\section*{Spin ordering in a linear array of Si quantum dots: what can change it?}

\subsection*{Model}

We model $L$ Si quantum dots in a row by one orbital per dot, with a single valley and no spin-orbit coupling:
\begin{equation}
H=-\sum_{i=1}^{L-1}\sum_\sigma t_i\left(c^\dagger_{i\sigma}c_{i+1,\sigma}+\mathrm{h.c.}\right)+\sum_{i,\sigma}\epsilon_i n_{i\sigma}+U\sum_i n_{i\uparrow}n_{i\downarrow}.
\end{equation}
Here $c^\dagger_{i\sigma}$ creates an electron on dot $i$ and $n_{i\sigma}=c^\dagger_{i\sigma}c_{i\sigma}$. The hoppings $t_i$ are real and nonzero, the gate potentials $\epsilon_i$ are arbitrary, and $U$ is finite. $H$ commutes with the total spin, measured in units of $\hbar$. For $N$ electrons, $E(S)$ denotes the lowest energy with total spin $S$.

\subsection*{The Lieb-Mattis ordering}

An open chain has no loop, so replacing $c_{i\sigma}$ by $\pm c_{i\sigma}$, dot after dot, makes every $t_i$ positive. In the sector $S_z=M\ge0$, write each configuration with the up-spin operators first and the down-spin operators after them, each group in site order. A hop between neighbours preserves this order, so every nonzero off-diagonal element is some $-t_i<0$. Hops connect all configurations of the sector. By the Perron-Frobenius theorem its lowest state is nondegenerate, hence of definite spin, and has strictly positive amplitudes.

One configuration has the first $N_\downarrow=N/2-M$ dots doubly occupied and an up spin on each of the next $2M$ dots. The raising operator $S^+$ annihilates it, so its spin is $M$. The lowest state overlaps it and therefore also has $S=M$. Every multiplet of spin $M+1$ has a member in this sector, which must lie higher:
\begin{equation}\label{eq:order}
E(S)<E(S+1),\qquad S+1\le\tfrac12\min(N,2L-N).
\end{equation}
The ground state thus has spin $S_0=0$ for even $N$ and $S_0=1/2$ for odd $N$. Its spin per dot is at most $1/(2L)$, which excludes ferromagnetism at any filling.

\subsection*{Question}

Take three dots with two electrons, $\epsilon_i=0$, and the assumed model parameters $t_1=t_2=t=$ 0.1 meV and $U=$ 10 meV. How does the spin gap $\Delta=E(S_0+1)-E(S_0)$ respond to each of these separate changes?

(a) Double $U$. (b) Shift the middle dot to $\epsilon_2=\epsilon=\pm t$. (c) Add an electron. (d) Reverse the sign of $t_1$. (e) Couple the end dots. (f) Apply a magnetic field.

\subsection*{Prediction by reasoning}

Changes (a) to (d) keep the premises of Eq.~\eqref{eq:order}, so $\Delta$ stays positive. For its size we expand in $1/U$, taking $U\gg t,|\epsilon|$. Without double occupancy, singlet and triplet have the same Hamiltonian in the basis of occupied pairs $(12),(13),(23)$:
\begin{equation}
K=\begin{pmatrix}\epsilon&-t&0\\-t&0&-t\\0&-t&\epsilon\end{pmatrix}.
\end{equation}
Its normalised lowest eigenvector $(a,b,a)$ has $a^2=\tfrac14\left(1-\epsilon/\sqrt{\epsilon^2+8t^2}\right)$. The Pauli principle forbids double occupancy in the triplet. The singlet couples to doubly occupied dots 1, 2 and 3 with elements $-\sqrt2\,ta$, $-2\sqrt2\,ta$ and $-\sqrt2\,ta$. Its second-order lowering is
\begin{equation}\label{eq:gap}
\Delta\simeq\frac{12a^2t^2}{U}=\frac{3t^2}{U}\left(1-\frac{\epsilon}{\sqrt{\epsilon^2+8t^2}}\right).
\end{equation}
The reference gap is therefore $\Delta_0\simeq3t^2/U=$ 0.00300 meV.

\textbf{(a)} Doubling $U$ halves the gap. The gap closes as $U\to\infty$, so the strict inequality needs finite $U$.

\textbf{(b)} Raising the middle dot pushes the electrons to the ends, where a single hop cannot bring them together. Equation~\eqref{eq:gap} gives a factor $2/3$ for $\epsilon=t$ and $4/3$ for $\epsilon=-t$.

\textbf{(c)} With one electron per dot, second-order hopping gives the exchange Hamiltonian $J[\mathbf S_2\cdot(\mathbf S_1+\mathbf S_3)-\tfrac12]$ with $J=4t^2/U$. The quartet lies at $0$ and the doublets at $-J/2$ and $-3J/2$. Hence $\Delta\simeq6t^2/U$: the gap doubles.

\textbf{(d)} The replacement $c_{1\sigma}\to-c_{1\sigma}$ undoes the change, so the gap stays the same.

\textbf{(e)} A term $-t'\sum_\sigma(c^\dagger_{1\sigma}c_{3\sigma}+\mathrm{h.c.})$ closes a loop and removes a premise. It joins $(12)$ to $(23)$ by carrying one electron past the other, with element $-t'$ for the singlet and $+t'$ for the triplet. For $|t'|\ll t$ and $a^2=1/4$, the first-order shifts are $-t'/2$ and $+t'/2$, so
\begin{equation}
\Delta\simeq\frac{3t^2}{U}+t'.
\end{equation}
Positive $t'$ widens the gap. To this order, $t'<-3t^2/U$ makes the triplet the ground state. We assume $|t'|=$ 0.01 meV.

\textbf{(f)} Let a field $B>0$ act through the Zeeman term $g\mu_BBS_z$, with no orbital coupling and an assumed $g=$ 2. This term breaks spin-rotation symmetry but commutes with $H$. It leaves the singlet in place and lowers the $M=-1$ triplet state, giving $\Delta=\Delta_0-g\mu_BB$.

\subsection*{Calculation}

For two electrons we diagonalise
\begin{equation}
H_2=h\otimes1+1\otimes h+U\sum_i|ii\rangle\langle ii|,
\end{equation}
where $h$ is the $3\times3$ one-electron matrix of hoppings and potentials. Symmetric orbital states are singlets and antisymmetric ones are triplets. For three electrons we diagonalise the nine-state sector $M=1/2$, and $E(3/2)=0$ because parallel spins on all dots cannot hop.

The result for the reference is $\Delta_0=$ 0.00299 meV. Each ratio below uses the reference gap of its own method.

\begin{center}
\begin{tabular}{lccc}
Change & Predicted $\Delta/\Delta_0$ & Calculated $\Delta/\Delta_0$ & Calculated $\Delta$ (meV)\\
\hline
(a) $U\to2U$ & $1/2$ & 0.501 & 0.00150\\
(b) $\epsilon=t$ & $2/3$ & 0.663 & 0.00198\\
(b) $\epsilon=-t$ & $4/3$ & 1.34 & 0.00400\\
(c) $N=3$ & $2$ & 2.01 & 0.00600\\
(d) $t_1\to-t_1$ & $1$ & 1 & 0.00299\\
(e) $t'>0$ & 4.33 & 4.48 & 0.0134\\
(e) $t'<0$ & −2.33 & −2.47 & −0.00737\\
(f) $B=$ 0.05 T & −0.929 & −0.937 & −0.00280\\
\end{tabular}
\end{center}

Each predicted ratio has the calculated sign and differs from the calculated value by less than a tenth of it. In this model, interaction, gate potential and filling change the size of the gap and leave it positive. The triplet becomes the ground state with the negative closing bond, or in a field above $\Delta_0/(g\mu_B)=$ 0.0258 T. Each of these two changes removes a premise of Eq.~\eqref{eq:order}.

The open chain is compared below with the loops closed by $t'=\pm$0.01 meV, through the two-electron gap as a function of the middle-dot potential $\epsilon$ at $t=$ 0.1 meV, $U=$ 10 meV and zero field. The gap of the open chain follows Eq.~\eqref{eq:gap} closely and stays positive. Raising $\epsilon$ shrinks $|\Delta|$ in all three cases without changing its sign over the range shown, and only the negative closing bond puts the triplet below the singlet.

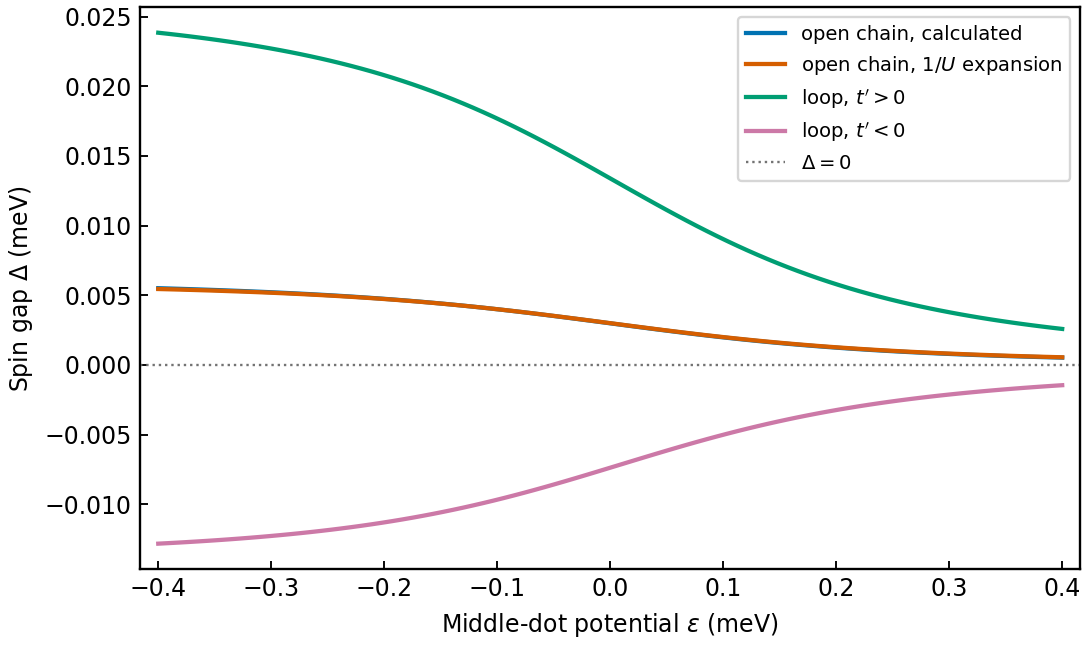

